\section{Divergent Gr\"uneisen ratio at a magnetic quantum critical point}

Let pressure $p$ tune a metal through a magnetic quantum critical point at $p_c$, and let $s$ be the entropy per reference volume, taken at $p_c$ and $T=0$. With the ratio of actual to reference volume set to one, the Maxwell relation $(\partial V/\partial T)_p=-(\partial S/\partial p)_T$ gives the volume expansion coefficient $\alpha$ and the heat capacity per volume $C$ at constant pressure:
\begin{equation}
\alpha=-\left(\frac{\partial s}{\partial p}\right)_T,\qquad
C=T\left(\frac{\partial s}{\partial T}\right)_p,\qquad
\mathcal G=\frac{\alpha}{C}.
\label{eq:def}
\end{equation}
The ratio $\mathcal G$ has the unit of an inverse pressure. The critical ratio $\mathcal G_{\rm cr}=\alpha_{\rm cr}/C_{\rm cr}$ is formed from the singular parts of $\alpha$ and $C$.

An entropy ridge is a line $p^*(T)$ at which $s$, taken at fixed $T$, passes through a maximum. By (\ref{eq:def}), $\alpha<0$ for $p$ just below $p^*$ and $\alpha>0$ just above it. Since thermodynamic stability requires the full $C$ to be positive, $\mathcal G$ changes sign across the ridge.

\subsection{Model and result}

The model system is a cubic antiferromagnetic metal of the kind of Ce(In,Sn)$_3$, in $d=3$ dimensions. A clean three-dimensional ferromagnet is treated alongside it. Both are modelled with a single-component order parameter, which is an assumption of the model and is used below for the ordered side. Define
\begin{equation}
r=\frac{p-p_c}{p_0},\qquad t=\frac{T}{T_0},\qquad p_0>0,
\end{equation}
so that pressure suppresses the order. For the opposite pressure dependence, $p_0<0$ and the signs of $\alpha_{\rm cr}$ reverse at given $r$.

Let $k$ be the wavevector in units of a scale $q_0$, measured from the ordering vector and cut off at $k_c$. In the Hertz--Millis description for $r>0$, the fluctuations relax at the rate $\omega_k$ given by
\begin{equation}
\hbar\omega_k=k_BT_0\,k^{z-2}(r+k^2).
\label{eq:rate}
\end{equation}
The antiferromagnet has $k$-independent damping and $z=2$. The ferromagnet has Landau damping proportional to $|\omega|/k$ and $z=3$. Under $k\to k/b$ the form (\ref{eq:rate}) is preserved if $r\to b^2r$ and $t\to b^zt$. The correlation length therefore varies as $|r|^{-\nu}$ with $\nu=1/2$. The quartic coupling scales as $b^{4-d-z}$ and flows to zero in both cases.

The result to be derived is
\begin{equation}
\mathcal G_{\rm cr}(T,p_c)\propto T^{-1/(\nu z)},\qquad
\mathcal G_{\rm cr}(T\to0,p)=-\frac{\nu(d-z)}{p-p_c}
\qquad(d\neq z).
\label{eq:result}
\end{equation}
For the antiferromagnet these are a $1/T$ law and $-1/[2(p-p_c)]$. For the ferromagnet $d=z$, and both laws acquire a logarithm:
\begin{equation}
\mathcal G_{\rm cr}(T,p_c)\propto\frac{T^{-2/3}}{\ln(T_0/T)},\qquad
\mathcal G_{\rm cr}(T\to0,p)\simeq\frac{1}{(p-p_c)\ln(1/|r|)} .
\label{eq:resultfm}
\end{equation}
The sign $\simeq$ denotes the leading term as the argument of the logarithm grows.

\subsection{First derivation: homogeneity of the free energy}

Write the temperature-dependent free energy per reference volume as a constant times $f(t,r)$. Eliminating the modes with $k_c/b<k<k_c$ and rescaling gives
\begin{equation}
f(t,r)=b^{-(d+z)}f(b^zt,b^{1/\nu}r)-L(b)\,t^2 .
\label{eq:rg}
\end{equation}
The last term is the lowest temperature-dependent term of the regular contribution from the eliminated modes. Two successive eliminations must equal a single one, so
\begin{equation}
L(bb')=L(b)+b^{z-d}L(b').
\label{eq:comp}
\end{equation}
The differentiable solutions are
\begin{equation}
L(b)=K\left(1-b^{z-d}\right)\quad(d\ne z),\qquad
L(b)=A\ln b\quad(d=z).
\label{eq:L}
\end{equation}

\paragraph{The case $d\neq z$.} Inserting (\ref{eq:L}) into (\ref{eq:rg}) shows that $f_{\rm cr}=f+Kt^2$ obeys the equation without its last term. The contribution $-Kt^2$ is thus a regular background. Choosing $b=t^{-1/z}$ yields
\begin{equation}
f_{\rm cr}(t,r)=t^{(d+z)/z}\,\varphi\!\left(\frac{r}{t^{1/(\nu z)}}\right).
\label{eq:phi}
\end{equation}
Let $\varphi(0)$ and the slope $\varphi'(0)$, taken from $r>0$, be finite and nonzero. In reduced units $s=-\partial f/\partial t$ and $C=-t\,\partial^2f/\partial t^2$. At $r=0$,
\begin{align}
\partial_rs_{\rm cr}&=-\frac{d+z-1/\nu}{z}\,\varphi'(0)\,t^{(d-1/\nu)/z},\\
C_{\rm cr}&=-\frac{d(d+z)}{z^2}\,\varphi(0)\,t^{d/z}.
\end{align}
Since $\alpha=-\partial_rs/p_0$, division gives
\begin{equation}
\mathcal G_{\rm cr}=-\frac{1}{p_0}\,
\frac{z(d+z-1/\nu)}{d(d+z)}\,
\frac{\varphi'(0)}{\varphi(0)}\;t^{-1/(\nu z)} .
\label{eq:scaling}
\end{equation}
The next regular term, $rt^2$, adds a term of order $t$ to $\partial_rs$. This vanishes faster than $t^{1/2}$ in the antiferromagnet and $t^{1/3}$ in the ferromagnet.

For $t\to0$ at fixed $r\neq0$, choose $b=|r|^{-\nu}$ instead. Let the temperature-dependent part start as $T^2$ on each side of the transition, with coefficients $a_\pm\neq0$:
\begin{equation}
f_{\rm cr}(t,r)-f_{\rm cr}(0,r)\simeq-a_\pm\,t^2\,|r|^{\nu(d-z)} .
\end{equation}
Then $s_{\rm cr}=C_{\rm cr}=2a_\pm t|r|^{\nu(d-z)}$, and
\begin{equation}
\frac{\partial_rs_{\rm cr}}{C_{\rm cr}}=\frac{\nu(d-z)}{r}.
\end{equation}
The amplitudes cancel. Multiplication by $-1/p_0$ gives the second law of (\ref{eq:result}), with the same coefficient on both sides of $p_c$. If $a_+$ and $a_-$ have the same sign, $\alpha_{\rm cr}$ changes sign at $p_c$. For the antiferromagnet with both negative, the entropy falls as $|r|^{1/2}$ away from $p_c$, which is the ridge as $T\to0$.

\paragraph{The case $d=z$.} With $b=t^{-1/z}$, equation (\ref{eq:rg}) becomes
\begin{equation}
f(t,r)=t^2\varphi\!\left(\frac{r}{t^{1/(\nu z)}}\right)-\frac{A}{z}\,t^2\ln\frac1t .
\label{eq:marg}
\end{equation}
The logarithm does not depend on $r$, so it enters $C$ but not $\partial_rs$. At $r=0$ one has $C\simeq(2/z)A\,t\ln(1/t)$, and positivity of $C$ requires $A>0$. Therefore
\begin{equation}
\mathcal G_{\rm cr}\simeq\frac{1}{p_0}\,
\frac{z}{2}\left(2-\frac1{\nu z}\right)\frac{\varphi'(0)}{A}\,
\frac{t^{-1/(\nu z)}}{\ln(1/t)} .
\label{eq:fmA}
\end{equation}
For $\nu=1/2$ and $z=3$ this is the first law of (\ref{eq:resultfm}).

With $b=|r|^{-\nu}$ and $t\to0$, the leading entropy is $s\simeq2\nu A\,t\ln(1/|r|)$. Its derivative is $-2\nu A\,t/r$, and $C=s$. The quotient gives the second law of (\ref{eq:resultfm}). Since $A>0$, the entropy has its ridge at $p_c$ as $T\to0$.

\subsection{Second derivation: sum over damped modes}

\paragraph{One mode.} A mode with response proportional to $1/(\omega_k-i\omega)$ has the spectral density $\pi^{-1}\omega_k/(\omega^2+\omega_k^2)$, the frequency derivative of its phase divided by $\pi$. The thermal free energy of this mode is
\begin{equation}
F_k=k_BT\int_0^\infty\frac{d\omega}{\pi}\,
\frac{\omega_k}{\omega^2+\omega_k^2}\,
\ln\!\left(1-e^{-\hbar\omega/k_BT}\right).
\end{equation}
Set $x=\hbar\omega_k/(2\pi k_BT)$ and $\omega=2\pi k_BTy/\hbar$. Binet's formula then gives $F_k=-k_BT\,J(x)$, with
\begin{align}
J(x)&=\frac1\pi\int_0^\infty dy\,\frac{x}{x^2+y^2}\,
\left[-\ln(1-e^{-2\pi y})\right]\nonumber\\
&=\ln\Gamma(x)-\left(x-\tfrac12\right)\ln x+x-\tfrac12\ln2\pi .
\label{eq:J}
\end{align}
For large $x$, $J\simeq1/(12x)$. The sum over modes gives a free energy per volume $k_BT_0\,q_0^3/(2\pi^2)$ times
\begin{equation}
f(t,r)=-t\int_0^{k_c}dk\,k^2\,J\!\left(\frac{k^{z-2}(r+k^2)}{2\pi t}\right),
\qquad r>0.
\label{eq:sum}
\end{equation}

\paragraph{Moments of $J$.} Expanding the logarithm in (\ref{eq:J}) in powers of $e^{-2\pi y}$ and integrating first over $x$, then over $y$, gives for $0<\sigma<1$
\begin{equation}
M(\sigma)=\int_0^\infty dx\,x^{\sigma-1}J(x)
=\frac{\Gamma(\sigma)\,\zeta(1+\sigma)}{2(2\pi)^\sigma\cos(\pi\sigma/2)} .
\label{eq:M}
\end{equation}
For $1<\sigma<3$ the same right-hand side results when $J$ is replaced by $J-1/(12x)$, because this replaces $x/(x^2+y^2)$ by $-y^2/[x(x^2+y^2)]$.

\paragraph{Antiferromagnet at $r=0$.} The term $1/(12x)$ contributes the regular background $-(\pi/6)k_ct^2$. In the remainder the upper limit may be moved to infinity at leading order. The substitution $k^2=2\pi tx$ gives
\begin{equation}
f_{\rm cr}(t,0)=-\frac{t(2\pi t)^{3/2}}{2}\,M(3/2)
=\frac{\sqrt{2\pi}}{8}\,\zeta(5/2)\,t^{5/2}.
\label{eq:fa}
\end{equation}
Differentiating (\ref{eq:sum}) with respect to $r$ and integrating by parts yields
\begin{equation}
\partial_rf(t,0)=\frac{(2\pi t)^{3/2}}{8\pi}\,M(1/2)
=\frac{\sqrt{2\pi}}{8}\,\zeta(3/2)\,t^{3/2}.
\label{eq:fra}
\end{equation}
Two derivatives of (\ref{eq:fa}) and one of (\ref{eq:fra}) with respect to $t$ give $C_{\rm cr}$ and $\partial_rs$, and hence
\begin{equation}
\mathcal G_{\rm cr}(T,p_c)=-\frac{2\,\zeta(3/2)}{5\,\zeta(5/2)}\,\frac{T_0}{p_0T}.
\label{eq:afm}
\end{equation}
The numerical factor multiplying $-T_0/(p_0T)$ is 0.779. The factor $2/5$ is the one in (\ref{eq:scaling}) for $d=3$, $z=2$, $\nu=1/2$.

The sign is negative because $C_{\rm cr}<0$: it is a reduction of the linear background $C_{\rm bg}=(\pi/3)k_ct$. The full ratio of the fluctuation contributions has this background in its denominator, and as $t\to0$
\begin{equation}
\mathcal G\simeq\frac{9\sqrt{2\pi}\,\zeta(3/2)}{16\pi k_c}\,
\frac{t^{-1/2}}{p_0}.
\label{eq:tot}
\end{equation}
The full ratio thus diverges with the power $-1/2$. The power $-1$ belongs to the critical parts.

\paragraph{Ferromagnet at $r=0$.} Here $k^3=2\pi tx$, and (\ref{eq:sum}) becomes
\begin{equation}
f(t,0)=-\frac{2\pi t^2}{3}\int_0^{k_c^3/2\pi t}dx\,J(x)
\simeq-\frac{\pi}{18}\,t^2\ln\frac1t .
\end{equation}
Hence $C\simeq(\pi/9)\,t\ln(1/t)$. The derivative with respect to $r$, integrated by parts, converges:
\begin{equation}
\partial_rf(t,0)=\frac{(2\pi t)^{4/3}}{18\pi}\,M(1/3)
=\frac{\Gamma(1/3)\,\zeta(4/3)}{9\sqrt3}\,t^{4/3}.
\end{equation}
It follows that
\begin{equation}
\mathcal G_{\rm cr}(T,p_c)\simeq
\frac{4\,\Gamma(1/3)\,\zeta(4/3)}{3\sqrt3\,\pi}\,
\frac{1}{p_0}\,\frac{(T_0/T)^{2/3}}{\ln(T_0/T)},
\label{eq:fm}
\end{equation}
with a numerical prefactor of 2.36. This agrees with (\ref{eq:fmA}) for $A=\pi/6$.

\paragraph{Limit $T\to0$ at $r>0$.} In this limit $J$ may be replaced by $1/(12x)$ at leading order, which gives
\begin{equation}
f\simeq-\frac{\pi t^2}{6}\int_0^{k_c}dk\,\frac{k^{4-z}}{r+k^2}.
\end{equation}
For the antiferromagnet the integral is $k_c-\sqrt r\arctan(k_c/\sqrt r)$, which tends to $k_c-(\pi/2)\sqrt r$ for small $r$. The critical part is therefore
\begin{equation}
f_{\rm cr}=\frac{\pi^2}{12}\,t^2\sqrt r,\qquad
\frac{\partial_rs_{\rm cr}}{C_{\rm cr}}=\frac1{2r},\qquad
\mathcal G_{\rm cr}=-\frac1{2(p-p_c)} .
\end{equation}
For the ferromagnet the integral is $\frac12\ln[(r+k_c^2)/r]$. Then $C\simeq(\pi/6)\,t\ln(1/r)$ and $\partial_rs\simeq-(\pi/6)\,t/r$ for small $r$, which reproduces (\ref{eq:resultfm}).

\paragraph{The ridge.} For $r<0$ the static energy $rm^2/2+um^4/4$, with $u>0$, has its minimum at $m^2=|r|/u$. The curvature there is $r+3|r|=2|r|$. If the damping keeps its form, the thermal free energy on the ordered side is (\ref{eq:sum}) with $r$ replaced by $2|r|$. The laws for $T\to0$ then hold for $p<p_c$ as well, since a constant factor in $|r|$ alters neither the power-law quotient nor the leading logarithm.

The entropy of one mode is $k_B(J-xJ')$, and its derivative with respect to $x$ is $-k_BxJ''$. Binet's other formula writes $J$ as
\begin{equation}
J(x)=\int_0^\infty\frac{dy}{y}\left(\frac1{e^y-1}-\frac1y+\frac12\right)e^{-xy}.
\end{equation}
The bracket equals $\frac12\coth(y/2)-1/y$ and is positive, so $J''>0$. Each mode therefore loses entropy as its rate rises. At every $T>0$ the total entropy falls on both sides of $r=0$, and within this Gaussian treatment the ridge lies at $p_c$. There $\alpha$ jumps from a negative to a positive value, and the amplitudes (\ref{eq:afm}) and (\ref{eq:fm}) are the limits from $p>p_c$.

\subsection{Evaluation for a model antiferromagnet}

Take the assumed scales $T_0=100$~K and $p_0=5$~GPa and the assumed cutoff $k_c=1$. At $p_c$ and $T=1$~K, equation (\ref{eq:afm}) gives $\mathcal G_{\rm cr}=-15.6$~GPa$^{-1}$. The leading full ratio (\ref{eq:tot}) is 2.34~GPa$^{-1}$. At $p-p_c=0.1$~GPa and $T\to0$, the critical ratio is −5.00~GPa$^{-1}$. These values belong to the model.

The pressure distance $p-p_c$ is varied in the figure, which shows $-\mathcal G_{\rm cr}$ from the critical part of (\ref{eq:sum}) for the antiferromagnet at 1~K and 0.1~K, with $T_0=100$~K and $p_0=5$~GPa held fixed. Far from $p_c$ both curves follow the $T\to0$ law $1/[2(p-p_c)]$, and close to $p_c$ they level off towards the finite values given by (\ref{eq:afm}). At the lower temperature the law holds closer to $p_c$ and the limiting value is higher.

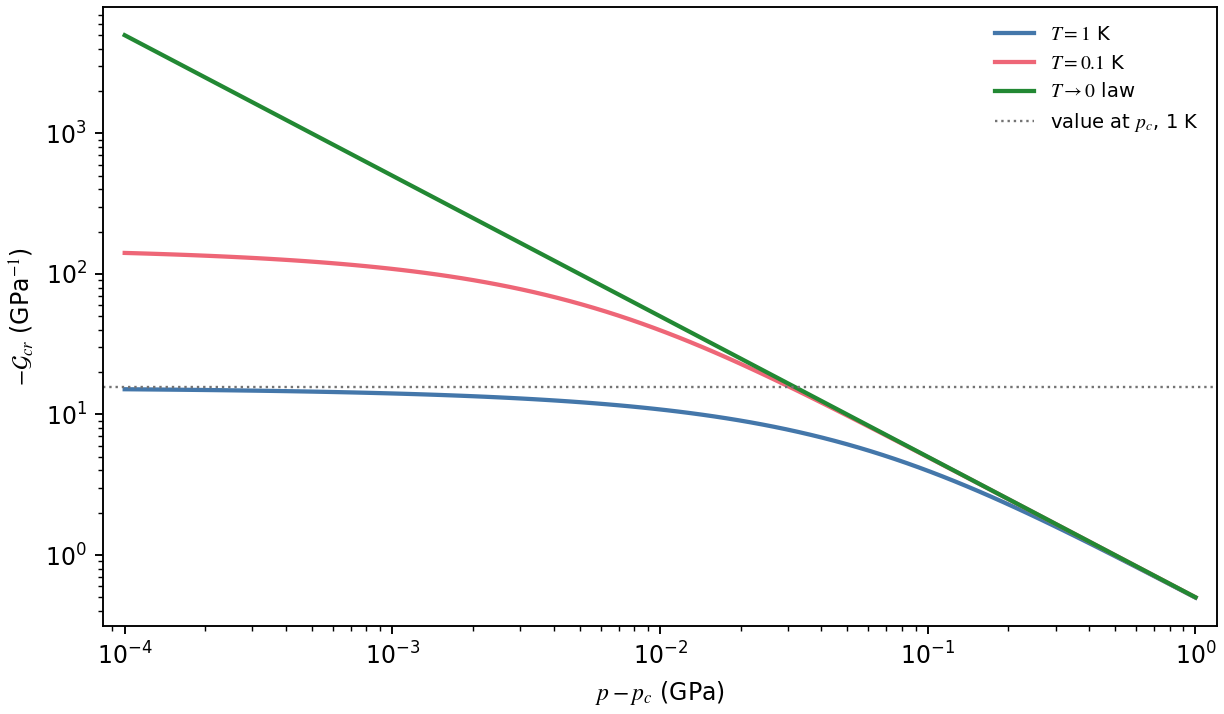

\subsection{What each route assumes}

Both routes take $r$ to be linear in $p-p_c$ and the scales $T_0$, $q_0$ and $k_c$ to be independent of pressure. Both take the Hertz--Millis exponents from (\ref{eq:rate}).

The first route assumes the homogeneity relation (\ref{eq:rg}), with a regular contribution from the eliminated modes. It further assumes finite, nonzero $\varphi'(0)$ and, for $d\neq z$, finite, nonzero $\varphi(0)$, and a temperature-dependent free energy that starts as $T^2$ on both sides of $p_c$. It needs no form of the mode spectrum beyond the exponents, so (\ref{eq:scaling}) holds for any $\nu$ and any $z\neq d$ that satisfy these premises. It leaves the amplitudes at $p_c$ undetermined, and the ridge follows from the signs of $a_\pm$ or $A$.

The second route assumes independent, linearly damped modes with the isotropic rate (\ref{eq:rate}). The quartic coupling enters through the static minimum of the single-component order parameter on the ordered side, and its thermal shift of $r$ is omitted. The damping law is taken to be the same on both sides. In return this route fixes the amplitudes, the sign of $C_{\rm cr}$ and the position of the ridge.